# Bend softening and the Si–H/Si–D dissociation ratio

A passivated $P_b$ centre at Si(111)/SiO$_2$ loses its hydrogen in a vacuum anneal at 600 °C, that is 873.15 K. The label $P_b$ denotes a silicon dangling bond at the interface, not the element lead. If the Si–H stretch becomes the reaction coordinate and the other modes are unchanged, transition-state theory gives

$$\frac{k_H}{k_D}=\frac{\sinh(h\nu_H/2k_BT)}{\sinh(h\nu_D/2k_BT)} .$$

The assumption examined here is "the other modes are unchanged". Hydrogen on a silicon atom also has two bending modes, and their frequencies can differ between the bound state and the transition state. The sections below locate the assumption in the derivation, derive the first correction when it is dropped, and evaluate that correction for the anneal.

## Premises and conventions

- The hydrogen atom moves in a fixed potential, and the silicon and oxide atoms stand still. The potential is the same for H and D.
- The bond lies along a threefold axis. The bound atom therefore has one stretch, of frequency $\nu$, and two bends of equal frequency $\nu_b$.
- At the saddle point of the potential, the stretch has become the reaction coordinate. Two transverse modes of equal frequency $\nu_b^\ddagger=f\nu_b$ remain. The number $f$ measures the change: $f=1$ is the assumption under test, and $f<1$ means that the bends soften.
- All these modes are harmonic. Motion along the reaction coordinate is classical, without tunnelling or recrossing.
- Released hydrogen is pumped away and does not return, so the loss is a one-way, first-order process.

Since the potential is common and the hydrogen atom alone moves, each frequency scales as $m^{-1/2}$. The stretch and the bends thus share one isotope ratio,

$$\frac{\nu_D}{\nu_H}=\frac{\nu_{b,D}}{\nu_{b,H}}=\sqrt{\frac{m_H}{m_D}},$$

and $f$ is the same for both isotopes.

Frequencies enter through the dimensionless quantities

$$u_i=\frac{h\nu_i}{k_BT},\qquad b_i=\frac{h\nu_{b,i}}{k_BT},\qquad i=H,D .$$

## Where the assumption enters

Measured from the bottom of its potential, a harmonic mode has the levels $h\nu(n+\tfrac12)$. Its partition function is

$$Q(u)=\sum_{n=0}^{\infty}e^{-u(n+1/2)}=\frac{1}{S(u)},\qquad S(u)=2\sinh\frac u2 .$$

The zero-point energy is contained in $Q$. The barrier $\Delta V$ is therefore the bare height of the saddle above the potential minimum, and it is equal for H and D.

The bound state contributes one stretch and two bends. The transition state contributes two transverse modes. The rate is

$$k_i=\frac{k_BT}{h}\,\frac{Q(fb_i)^2}{Q(u_i)\,Q(b_i)^2}\,e^{-\Delta V/k_BT}
=\frac{k_BT}{h}\,S(u_i)\left[\frac{S(b_i)}{S(fb_i)}\right]^2e^{-\Delta V/k_BT}.$$

In the isotope ratio, the prefactor $k_BT/h$ and the barrier factor cancel:

$$\frac{k_H}{k_D}=R_0B,\qquad R_0=\frac{\sinh(u_H/2)}{\sinh(u_D/2)},\qquad
B=\left[\frac{S(b_H)\,S(fb_D)}{S(fb_H)\,S(b_D)}\right]^2 .$$

This is the point at which the assumption acts. Setting $f=1$ makes $B=1$ and leaves the stretch result $R_0$. When cold, $R_0$ approaches $e^{(u_H-u_D)/2}$. When hot, it approaches $u_H/u_D=\nu_H/\nu_D$.

## The first correction

A bend changes from $b$ to $fb$. Write this change as an integral over a scale factor $s$:

$$\ln\frac{S(b)}{S(fb)}=\int_f^1 G(sb)\,\frac{ds}{s},\qquad G(y)=\frac y2\coth\frac y2 .$$

The function $G$ is the mean energy of an oscillator in units of $k_BT$. Two bends and two isotopes give

$$\ln B=2\int_f^1\left[G(sb_H)-G(sb_D)\right]\frac{ds}{s}.$$

For small $y$, $G(y)=1+y^2/12+\dots$. The leading 1 is the classical energy, and it cancels between H and D. Softening the bends therefore leaves the classical isotope ratio unchanged. The first surviving term is

$$\ln B\approx L=2\int_f^1\frac{s^2(b_H^2-b_D^2)}{12}\,\frac{ds}{s}
=\frac{(1-f^2)(b_H^2-b_D^2)}{12}.$$

With $b_D^2=b_H^2\,m_H/m_D$, this becomes

$$\boxed{\,L=\frac{1-f^2}{12}\left(1-\frac{m_H}{m_D}\right)\left(\frac{h\nu_{b,H}}{k_BT}\right)^2,\qquad
\frac{k_H}{k_D}\approx R_0\,e^{L}\,}$$

The expansion is in the bend energy over $k_BT$. It does not require $f$ to be near 1.

The same result can be expressed through the stiffness of the potential. Let $\kappa=m_H(2\pi\nu_{b,H})^2$ be the transverse force constant of the bound atom and $\kappa^\ddagger=f^2\kappa$ that at the saddle. Then

$$L=\frac{\hbar^2(\kappa-\kappa^\ddagger)}{12\,(k_BT)^2}\left(\frac1{m_H}-\frac1{m_D}\right).$$

The correction thus depends on how much transverse stiffness is lost on the way to the saddle.

## Sign and upper bound

The series of the hyperbolic cotangent gives

$$G(y)=1+2\sum_{n=1}^{\infty}\frac{y^2}{y^2+4\pi^2n^2}.$$

Differentiate with respect to $z=y^2$:

$$\frac{dG}{dz}=\sum_{n=1}^{\infty}\frac{8\pi^2n^2}{(z+4\pi^2n^2)^2}.$$

Each term is positive and falls as $z$ grows. At $z=0$ the sum is $\sum 1/(2\pi^2n^2)=1/12$. For $b_H>b_D$ it follows that

$$0<G(sb_H)-G(sb_D)<\frac{s^2(b_H^2-b_D^2)}{12}.$$

Inserting this in the integral for $\ln B$ gives two statements:

1. For softening, $f<1$, the correction raises the isotope ratio, and $0<\ln B<L$.
2. For stiffening, $f>1$, the integral changes sign. The correction lowers the ratio, and $L<\ln B<0$.

In both cases, the first correction bounds the magnitude of the full one within the model. Since $1-f^2<1$ for a softened bend, there is also a cap that does not contain $f$:

$$\ln B<\frac{b_H^2-b_D^2}{12}\qquad(0<f<1).$$

## Size in the vacuum anneal

The model takes an assumed Si–H stretch wavenumber of 2100 cm$^{-1}$ and an assumed bend wavenumber of 600 cm$^{-1}$. A wavenumber $\tilde\nu$ corresponds to the frequency $\nu=c\tilde\nu$. The assumed softening is $f=$ 0.5. The masses are $m_H=$ 1.00783 amu and $m_D=$ 2.01410 amu. The results below belong to this model.

**Step 1: the stretch result.** The reduced frequencies are $u_H=$ 3.46 and $u_D=$ 2.45. They give $R_0=$ 1.759.

**Step 2: the bend correction.** The reduced bend frequencies are $b_H=$ 0.989 and $b_D=$ 0.699. The boxed formula gives $L=$ 0.0305. The complete expression gives $\ln B=$ 0.0301.

**Step 3: the corrected ratio.** With the first correction, $k_H/k_D=$ 1.814. With the complete factor $B$, it is 1.813. The first correction raises the ratio by 3.10 %.

The dependence on the assumed softening follows from the same formulas:

| $f=\nu_b^\ddagger/\nu_b$ | First correction $L$ | Complete $\ln B$ | $k_H/k_D=R_0B$ |
|---|---:|---:|---:|
| 5/4 | −0.0229 | −0.0222 | 1.721 |
| 1 | 0 | 0 | 1.759 |
| 3/4 | 0.0178 | 0.0175 | 1.790 |
| 1/2 | 0.0305 | 0.0301 | 1.813 |
| 1/4 | 0.0382 | 0.0377 | 1.827 |

For any softening with the assumed bend wavenumber, the cap is $\ln B<$ 0.0407. The ratio therefore rises by less than 4.15 %.

## Consequences for anneal data

**Anneal time.** First-order loss leaves a passivated fraction $e^{-k_it}$. Equal losses of H and D require $k_Ht_H=k_Dt_D$, so

$$\frac{t_D}{t_H}=\frac{k_H}{k_D}.$$

If the hydrogen sample is annealed for 100 s, the deuterium sample needs 175.9 s for the same loss when the bends are unchanged. With the first correction, it needs 181.4 s.

**Activation energy.** Define the apparent activation energy by $E_i=-d\ln k_i/d(1/k_BT)$. The isotope difference from the stretch is

$$(E_D-E_H)_0=k_BT\left[G(u_H)-G(u_D)\right],$$

which is 29.1 meV here. Since $L\propto T^{-2}$, the first bend correction adds

$$\Delta(E_D-E_H)=2k_BT\,L,$$

which is 4.59 meV. This is 15.8 % of the stretch contribution. The corresponding share in the rate ratio itself is $L/\ln R_0$, or 5.40 %. In this model, the bend correction therefore weighs more in the activation-energy difference than in the logarithm of the rate ratio.

**A temperature criterion.** Suppose that a shift of $\ln(k_H/k_D)$ up to $\epsilon=$ 0.05 is acceptable. Because $\ln B<L$ for softened bends, it is sufficient that

$$T\ge T_\epsilon=\frac{h\nu_{b,H}}{k_B}\sqrt{\frac{(1-f^2)(1-m_H/m_D)}{12\,\epsilon}} .$$

For the assumed bend and softening, $T_\epsilon=$ 682 K. The anneal temperature lies above this value, so the stretch formula meets the chosen tolerance with respect to bend softening.

The first correction $L$ rises increasingly above the complete $\ln B$ as the temperature falls, here for $f=$ 0.5 and a bend wavenumber of 600 cm$^{-1}$. The curve of $L$ crosses the tolerance $\epsilon$ at $T_\epsilon$, while the complete shift crosses it at a slightly lower temperature.

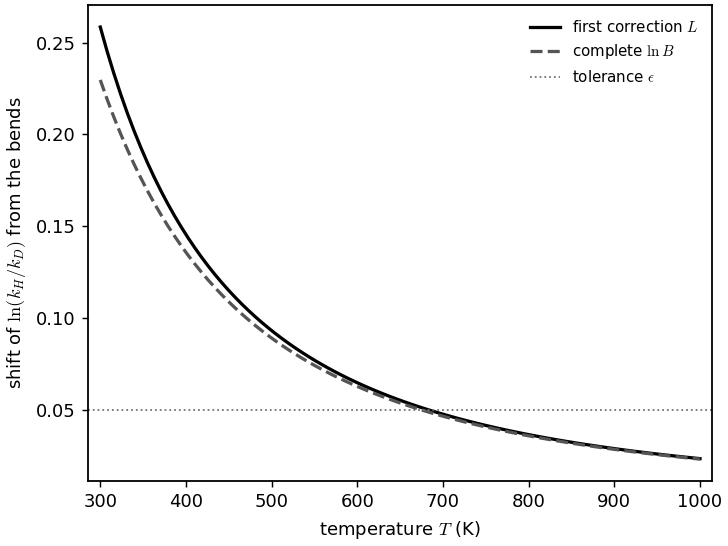

